## Error bound of a speculative windowed adder

**Problem.** An adder forms the $n$-bit sum of two $n$-bit operands, $n=$ 32. Bits are numbered from 0 (least significant), and the carry into bit 0 is zero. For each sum bit, the carry is computed from the preceding $k=$ 8 bit positions alone, with zero carry assumed into that window. Near bit 0 the window holds the fewer positions that exist. All operand bits are independent and equally likely 0 or 1. The carry-out is not part of the sum.

An addition takes one clock period $T=$ 0.5 ns. A wrong sum is detected and costs one further period.

Find

- (a) an upper bound on the probability $P$ of a wrong sum,
- (b) $P$ itself,
- (c) an upper bound on the mean time per addition.

**Solution.**

*Signals.* Position $j$ with operand bits $a_j,b_j$

- generates a carry if $a_j=b_j=1$: probability $1/4$;
- propagates its incoming carry if $a_j\neq b_j$: probability $1/2$;
- kills the carry if $a_j=b_j=0$: probability $1/4$.

*When is sum bit $i$ wrong?*

- $i\le k$: the window reaches bit 0, where the carry is zero. The bit is correct.
- $i>k$, some window position does not propagate: the highest such position fixes the carry into $i$. The bit is correct.
- $i>k$, all $k$ window positions propagate: the adder uses carry 0, while the true carry is the one entering the window. The bit is wrong if and only if that carry is 1.

*Error pattern.* A carry of 1 entering the window starts at a generating position $j\le i-k-1$, with propagating positions from there up to the window. Define

$$E_j:\ \text{position } j \text{ generates, positions } j+1,\dots,j+k \text{ propagate.}$$

A wrong bit $i$ thus implies $E_j$ for some $j\le n-k-2$. Conversely, $E_j$ with $j\le n-k-2$ makes sum bit $j+k+1$ wrong. Hence the sum is wrong if and only if at least one of $E_0,\dots,E_{n-k-2}$ occurs.

**(a)** The positions are independent, so

$$r\equiv P(E_j)=\tfrac14\left(\tfrac12\right)^k=2^{-(k+2)}.$$

There are $m=n-k-1$ such events. The union bound gives, for $1\le k<n$,

$$\boxed{P\le B=(n-k-1)\,2^{-(k+2)}}$$

Here $m=$ 23 and $r=$ 9.766 × 10⁻⁴, so $B=$ 0.02246 (dimensionless).

**(b)** Two events whose starts differ by at most $k$ exclude each other: the later start would have to both generate and propagate. Events whose starts differ by more than $k$ use separate positions and are independent.

Choosing $q$ starts out of $m$ with successive differences of at least $k+1$ is possible in $\binom{m-(q-1)k}{q}$ ways. In this adder three starts fit but four do not, since $3(k+1)>m-1$. Inclusion–exclusion therefore ends at $q=3$:

$$P=mr-\binom{m-k}{2}r^2+\binom{m-2k}{3}r^3.$$

The two binomials are 105 and 35, so $P=$ 0.02236, below $B$.

The probability of a wrong sum is plotted against the window length $k$ for $n=$ 32, as the bound $B$ and as the exact $P$, with inclusion–exclusion carried on for each $k$ until no more starts fit. For the shortest windows the bound lies well above $P$ and even exceeds 1, whereas at $k=$ 8 and beyond the two are barely distinguishable.

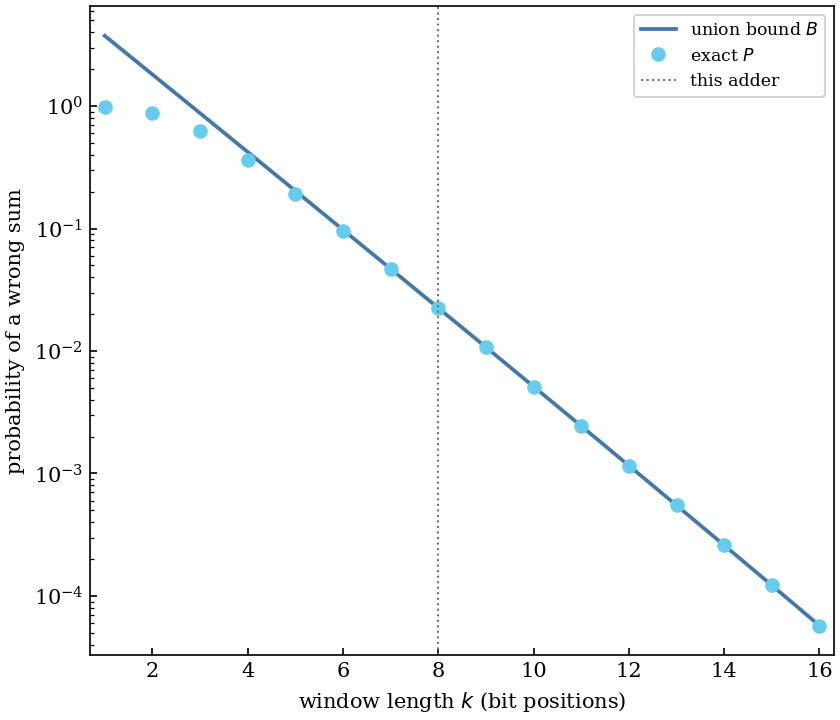

**(c)** A correct sum takes $T$, a wrong one $2T$:

$$\langle t\rangle=(1-P)T+P\,(2T)=T(1+P)\le T(1+B).$$

With $T=$ 0.5 ns, the mean time per addition is at most 0.5112 ns.